Vacuum friction on a coaxial plunger

Model. A lossless semi-infinite line x > q(t) carries TEM modes alone. Its radii are r₁ < r₂; its nondispersive filling has relative permittivity ε. Per length, L = (μ₀/2π) ln(r₂/r₁) and C = 2πεε₀/ln(r₂/r₁), so v = 1/√(LC) = c/√ε and Z = √(L/C). A perfect short slides as q = q₀ cos Ωt, leaving the filling at rest. The field starts in vacuum. The force is taken to first order in q, with q₀ω/v ≪ 1 at the frequencies ω involved.

Force. The flux Φ, with current I = −(∂Φ/∂x)/L, vanishes at the short. For q = 0,

Φ = ∫₀^∞ dω √(ħZ/(πω)) sin(ωx/v) [a(ω) + a†(ω)],

with [a(ω), a†(ω′)] = δ(ω − ω′). Magnetic pressure gives the force, counted along +x,

F̂ = −LI²/2 = −(ħ/(2πv)) (∫₀^∞ dω √ω [a + a†])². (1)

The perturbation −qF̂ creates photon pairs with ω₁ + ω₂ = Ω. Wick's theorem gives the force spectrum

S = ∫dt exp(iΩt) ⟨δF̂(t) δF̂(0)⟩ = ħ²J/(πv²),
J = ∫₀^Ω ω(Ω − ω) dω = Ω³/6.

The golden rule gives the pair rate R = q₀²S/(4ħ²). Equating the power P = ħΩR to γq₀²Ω²/2 fixes the friction coefficient and the dissipative force:

γ = ħJ/(2πv²Ω) = ħΩ²/(12πv²), (2)
F = −γ dq/dt = (ħ/(12πv²)) d³q/dt³.

Question. Assume ε = 1, r₂/r₁ = 2, Ω/2π = 5 GHz and q₀ = 1 nm. Then γ₀ = 3.07 × 10⁻³² kg/s, R = 4.58 × 10⁻⁶ s⁻¹ and P = 1.52 × 10⁻²⁹ W. How does γ respond to each change, made singly?

(a) Double Ω.
Reasoning: both photon frequencies and the available band double, so J grows eightfold and γ ∝ J/Ω fourfold.
Calculation: γ = 1.23 × 10⁻³¹ kg/s; P grows by a factor 16.

(b) Raise r₂/r₁ to 4.
Reasoning: L grows as Z, while the current fluctuations ⟨I²⟩ fall as 1/Z. No change.
Calculation: Z goes from 41.6 to 83.1 ohm but cancels in (1); γ/γ₀ = 1.

(c) Fill the line, with assumed ε = 3.
Reasoning: wavelengths shrink and the pair amplitude scales as q₀/v. Friction rises by the factor ε.
Calculation: v = 1.73 × 10⁸ m/s in (2) gives γ = 9.22 × 10⁻³² kg/s.

(d) Add an identical line behind the plunger.
Reasoning: the static pressures cancel, but the two fields are independent and their pair rates add. Friction doubles.
Calculation: γ = 6.14 × 10⁻³² kg/s, and

F = (ħ/(6πc²)) d³q/dt³.

(e) Close the line with a fixed short at ℓ = 1 cm.
Reasoning: the spectrum becomes discrete, with frequencies mπv/ℓ, m = 1, 2, …. A drive below the lowest pair frequency cannot lose energy to pairs.
Calculation: the threshold is Ω/2π = v/ℓ = 30.0 GHz, above the drive. Hence γ = 0 at this order.

(f) Warm the field to T = 50 mK.
Reasoning: with n(ω) = 1/[exp(ħω/k_BT) − 1], the incident thermal power is P_T = ∫₀^∞ ħωn dω/2π = π(k_BT)²/(12ħ). A short advancing at speed u meets the Doppler-shifted pressure force (2P_T/v)(v + u)/(v − u). Friction should rise by 4P_T/v².
Calculation: stimulated pairs and scattering ω → ω + Ω, each net of its reverse process, give

J = ∫₀^Ω ω(Ω − ω)[1 + n(ω) + n(Ω − ω)] dω + 2∫₀^∞ ω(ω + Ω)[n(ω) − n(ω + Ω)] dω
= Ω³/6 + Ω∫₀^∞ 4ωn dω.

The first form of (2) then yields

γ/γ₀ = 1 + (2πk_BT/(ħΩ))² = 2.71.

The increase, 5.27 × 10⁻³² kg/s, equals the predicted 4P_T/v².

Warming the field in (f) adds a term independent of Ω to the vacuum friction (2), as the plot of γ against drive frequency shows for ε = 1 and T = 50 mK. A slow drive meets the nearly constant Doppler drag 4P_T/v², while for a fast drive γ approaches the vacuum line, which rises as Ω². The two parts are equal where ħΩ = 2πk_BT, at Ω/2π = 6.55 GHz, so the thermal part is the larger at the assumed 5 GHz.

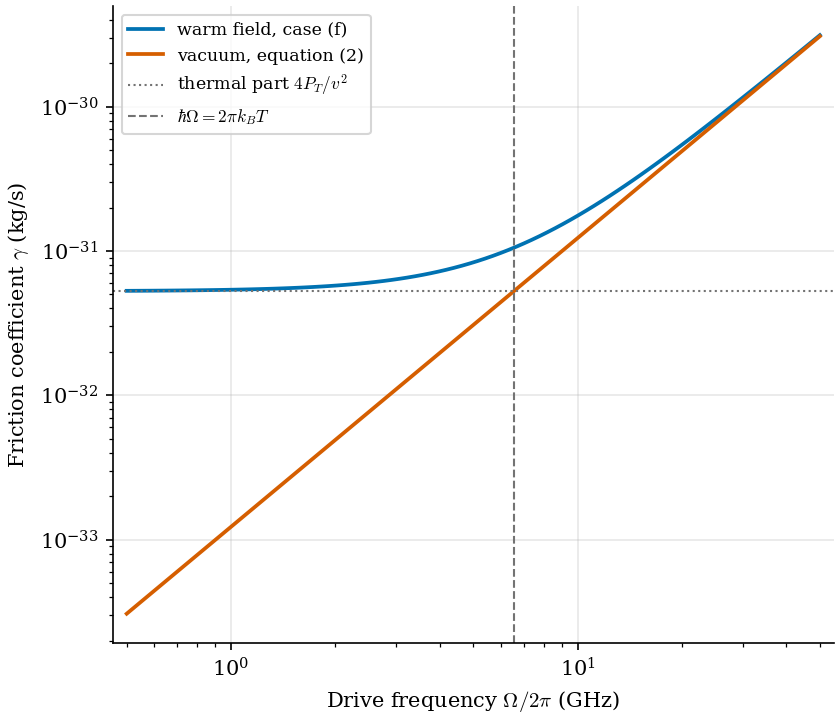

